# Do electrons always weaken the Hall voltage of a hole film?

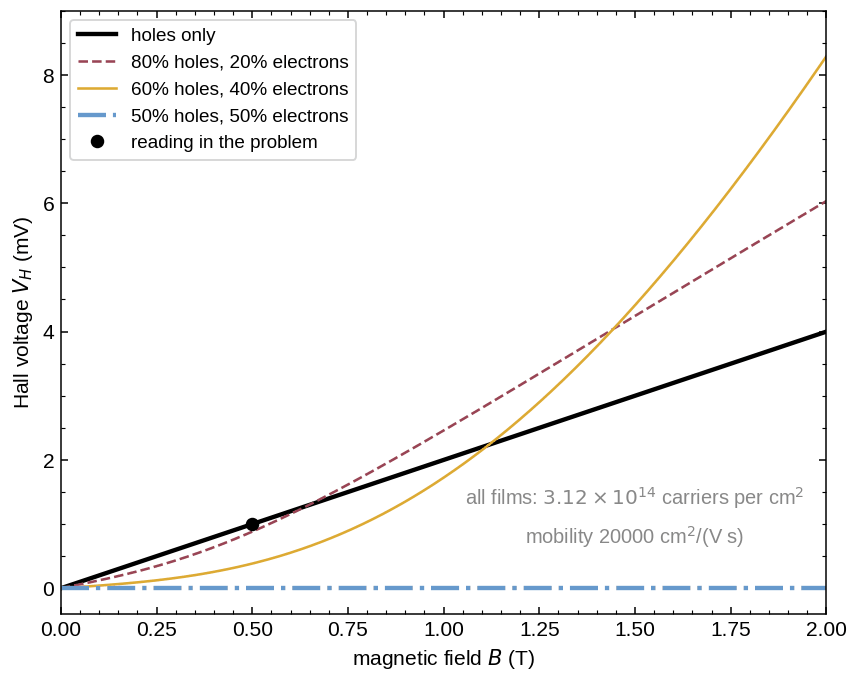

**The claim:** "Electrons and holes give Hall voltages of opposite sign. Replace some of the holes by electrons, and the Hall voltage must fall."

The curves test this in a classical two-carrier model. Every film carries 1 mA and has the same total sheet density $N$ and the same mobility $\mu$ for both carriers. Only the imbalance $f=(p-n)/N$ changes, where $p$ and $n$ are the sheet densities of holes and electrons.

## Where it holds

Start with the black line, $f=1$. Its slope is $I/(eN)$, with current $I$ and elementary charge $e$, so it serves as the ruler for the other films.

Now look near the origin. The magnetic force drives both carriers to the same edge, where their charges partly cancel. The initial slope is therefore $f$ times that of the black line: 0.6 for the dashed curve, 0.2 for the yellow one. Here the claim is right.

## Where it fails

Follow the dashed curve until it crosses the black line. Beyond that field, the film with 20% electrons gives the *larger* voltage. In a strong field, the Hall field makes electrons and holes drift the same way along the bar, so their currents subtract. When $f\mu B\gg1$, this drift carries nearly all of the fixed current, and the Hall field must be larger to make up for the subtraction: $V_H\to IB/(efN)$. The imbalance has moved from the numerator to the denominator.

The yellow curve shows what sets the changeover. Between the two limits,

$$V_H=\frac{IB}{eN}\,\frac{f\,(1+\mu^2B^2)}{1+f^2\mu^2B^2},$$

which equals the hole-only value when $(\mu B)^2=1/f$. Read the field where yellow meets black, multiply by $\mu=2\ \mathrm{T^{-1}}$ and square: the result should be close to 5. A smaller imbalance postpones the crossing, but allows a greater gain after it.

The blue line limits that gain. At $f=0$ the voltage is zero at every field, so at the right-hand edge of the plot $V_H$ must first rise and then collapse as electrons replace holes. At fixed $B$, the formula has its maximum at $f=1/(\mu B)$. For 2 T this means $f=0.25$, or 62.5% holes, with

$$V_H=4\ \text{mV}\times\frac{1+4^2}{2\times4}=8.5\ \text{mV}.$$

Compare this with the end of the yellow curve: that film is already slightly past the optimum.

In the mixed films, both carriers also stream towards one edge. The steady state drawn here therefore needs fast recombination near that edge and generation near the other.

**The claim, corrected:** at fixed current, total density and common mobility, replacing holes by electrons lowers the Hall voltage for certain only while $\mu B\le1$. Above that field, the first electrons raise it.